\section*{Appendix: Response of a broken-symmetry solution near the Coulson--Fischer point}

Two electrons occupy two equivalent dangling bonds, $A$ and $B$, that face each other across an oxygen vacancy in a model gate oxide. How does the site moment of the unrestricted Hartree--Fock (UHF) solution change when the vacancy is stretched, the repulsions are altered, or one site is biased against the other?

\subsection*{The broken-symmetry solution}

Take real orthonormal site orbitals and form $\phi_{1,2}=(A\pm B)/\sqrt2$, with one-electron energies $h_{11}$, $h_{22}$, Coulomb integrals $J_{ij}=(ii|jj)$ and exchange integral $K_{12}=(12|12)$. The two spins occupy
\begin{equation}
\psi_{\uparrow,\downarrow}=\cos\theta\,\phi_1\pm\sin\theta\,\phi_2 ,
\end{equation}
and $\theta=0$ is the restricted (RHF) solution. Integrals odd in $\phi_2$ vanish by symmetry, so with $x=\sin^2\theta$
\begin{equation}
\begin{aligned}
E&=2(1-x)h_{11}+2xh_{22}+(1-x)^2J_{11}+x^2J_{22}+2x(1-x)(J_{12}-2K_{12})\\
&=E_{\rm RHF}+2\lambda x+Dx^2 .
\end{aligned}
\end{equation}
Here $D=J_{11}+J_{22}-2J_{12}+4K_{12}$, taken positive, and $\lambda=\varepsilon_2-\varepsilon_1-J_{12}-K_{12}$, with RHF orbital energies $\varepsilon_1=h_{11}+J_{11}$ and $\varepsilon_2=h_{22}+2J_{12}-K_{12}$. RHF is therefore unstable when $\varepsilon_2-\varepsilon_1<J_{12}+K_{12}$; equality defines the Coulson--Fischer point. For $-D<\lambda<0$ the minimum lies at $x=-\lambda/D$, or
\begin{equation}
\cos^2\theta=\frac{h_{22}-h_{11}+J_{22}-J_{12}+2K_{12}}{J_{11}+J_{22}-2J_{12}+4K_{12}} .
\end{equation}

In the site basis let the site energies be zero and the hopping element $-t<0$. Retain two repulsion integrals, $U$ on a site and $V<U$ between sites, and write $W=U-V$. Then $h_{22}=-h_{11}=t$, every $J_{ij}$ equals $(U+V)/2$, and $K_{12}=W/2$, so that $\lambda=2t-W$ and $D=2W$. Symmetry breaks for $r=2t/W<1$, where $\cos2\theta=r$. The site moment is $m=n_{A\uparrow}-n_{A\downarrow}=\sin2\theta$, and $\langle S^2\rangle=1-\langle\psi_\uparrow|\psi_\downarrow\rangle^2$ in units of $\hbar^2$. Hence
\begin{equation}\label{eq:cf-sol}
m=\sqrt{1-r^2},\qquad \langle S^2\rangle=m^2,\qquad E=V-\frac{2t^2}{W}.
\end{equation}
For $V=0$ this is the Hubbard dimer, with onset at $U=2t$ and $E=-2t^2/U$.

Let an elongation $s$ of the vacancy give $t=t_0e^{-s/\ell}$ and leave $U$ and $V$ fixed. The assumed model parameters are $t_0=0.8$~eV, $\ell=1.0$~\AA, $U=4.0$~eV and $V=2.0$~eV. The reference state, $s=0$, has $r_0=0.800$, $m_0=0.600$ and $\langle S^2\rangle=0.360$.

\subsection*{Prediction by reasoning}

Separating the spins saves repulsion and costs hopping energy, and $m$ depends on their ratio $r$. Differentiating $m^2=1-r^2$ gives $dm=-(r^2/m)\,d\ln r$, so to first order
\begin{equation}\label{eq:cf-lin}
\delta m\simeq\chi\left(\frac{s}{\ell}+\frac{\delta U-\delta V}{W}\right),\qquad \chi=\frac{r_0^2}{m_0}=1.07.
\end{equation}

\begin{enumerate}
\item[(a)] Stretching weakens the hopping and raises $m$; compression lowers it.
\item[(b)] Raising $U$ makes double occupation more costly and raises $m$.
\item[(c)] Raising $V$ penalises the separated electrons and lowers $m$, to first order by the same amount.
\item[(d)] Raising $U$ and $V$ equally adds a constant to the Hamiltonian and leaves $m$ unchanged.
\item[(e)] Screening that divides both repulsions by $\kappa>1$ reduces $W$, giving $\delta m\simeq-\chi(\kappa-1)$.
\item[(f)] A bias, with site energies $-\Delta/2$ on $A$ and $+\Delta/2$ on $B$, draws both electrons toward one site, so $m$ should fall. Reversing $\Delta$ interchanges the sites, so the change is even in $\eta=\Delta/W$ and has no linear term.
\end{enumerate}

\subsection*{Calculation}

Cases (a) to (e) follow from Eq.~\eqref{eq:cf-sol} with the new $r$. The bias removes the site symmetry and requires a second angle. Write $\psi_\sigma=\cos(\pi/4-a_\sigma/2)\,A+\sin(\pi/4-a_\sigma/2)\,B$ with $a_{\uparrow,\downarrow}=b\pm g$; the unbiased solution has $b=0$ and $g=2\theta$. Then $m=\cos b\,\sin g$, $\langle S^2\rangle=\sin^2g$ and
\begin{equation}
E=\frac{U+V}{2}-(2t\cos b+\Delta\sin b)\cos g+\frac W2\left(\cos^2g-\cos^2b\right).
\end{equation}
For $r^2+\eta^2<1$, minimising over $\cos g$ and then over $b$ gives
\begin{equation}\label{eq:cf-bias}
\cos g=r\cos b+\eta\sin b,\qquad \tan2b=\frac{2r\eta}{1+r^2-\eta^2},
\end{equation}
with $|b|<\pi/4$. To leading order $b=r\eta/(1+r^2)$, and expanding $m$ confirms the predicted sign:
\begin{equation}\label{eq:cf-quad}
\delta m=-\frac{3r_0^2\,\eta^2}{2m_0(1+r_0^2)^2}+O(\eta^4).
\end{equation}

The table compares the estimates of Eqs.~\eqref{eq:cf-lin} and \eqref{eq:cf-quad} with the full model results of Eqs.~\eqref{eq:cf-sol} and \eqref{eq:cf-bias}.

\begin{center}
\begin{tabular}{llrrr}
\hline
 & Change & $\delta m$, estimate & $\delta m$, full & $\langle S^2\rangle$\\
\hline
(a) & $s=+0.10$~\AA & $0.107$ & $0.090$ & $0.476$\\
 & $s=-0.10$~\AA & $-0.107$ & $-0.133$ & $0.218$\\
(b) & $\delta U=0.10$~eV & $0.053$ & $0.048$ & $0.420$\\
(c) & $\delta V=0.10$~eV & $-0.053$ & $-0.061$ & $0.291$\\
(d) & $\delta U=\delta V=0.10$~eV & $0$ & $0$ & $0.360$\\
(e) & $\kappa=1.1$ & $-0.107$ & $-0.125$ & $0.226$\\
(f) & $\Delta=0.5$~eV & $-0.037$ & $-0.039$ & $0.320$\\
\hline
\end{tabular}
\end{center}

All predicted signs hold. Because $m$ is concave in $s$, $W$ and $\kappa$, the linear estimate overstates the gains and understates the losses. Under bias $m^2=\langle S^2\rangle\cos^2b$, so $m^2=0.315$ falls below $\langle S^2\rangle$.

Larger changes return the model to the Coulson--Fischer point: a compression to $s_c=\ell\ln r_0=-0.223$~\AA, a screening factor $\kappa=1/r_0=1.25$, or an increase of $V$ by $W-2t_0=0.40$~eV. Just above $s_c$,
\begin{equation}
m\simeq\sqrt{2(s-s_c)/\ell},
\end{equation}
so $dm/ds$ diverges as the point is approached from the broken-symmetry side. For $s<s_c$ the minimum is the RHF solution, and $m$ stays zero under small changes of the parameters.

The steep square-root rise of the moment from zero appears at the left edge of the figure, where $m$ is plotted against $s-s_c$ at fixed $t_0=0.8$~eV, $\ell=1.0$~\AA\ and $W=2.0$~eV. The full result follows the onset law at first and then bends below it. The linear estimate touches the full curve at the reference state, $m_0=0.600$, and lies above it elsewhere; it misses the onset, still giving $m=0.36$ at $s_c$.

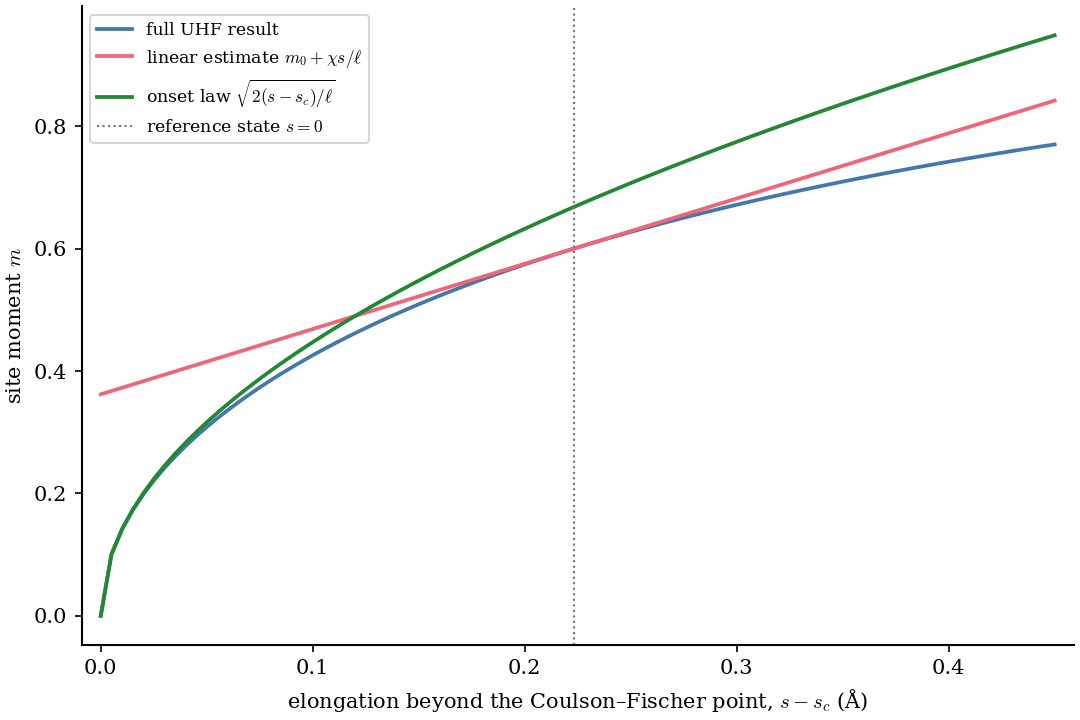

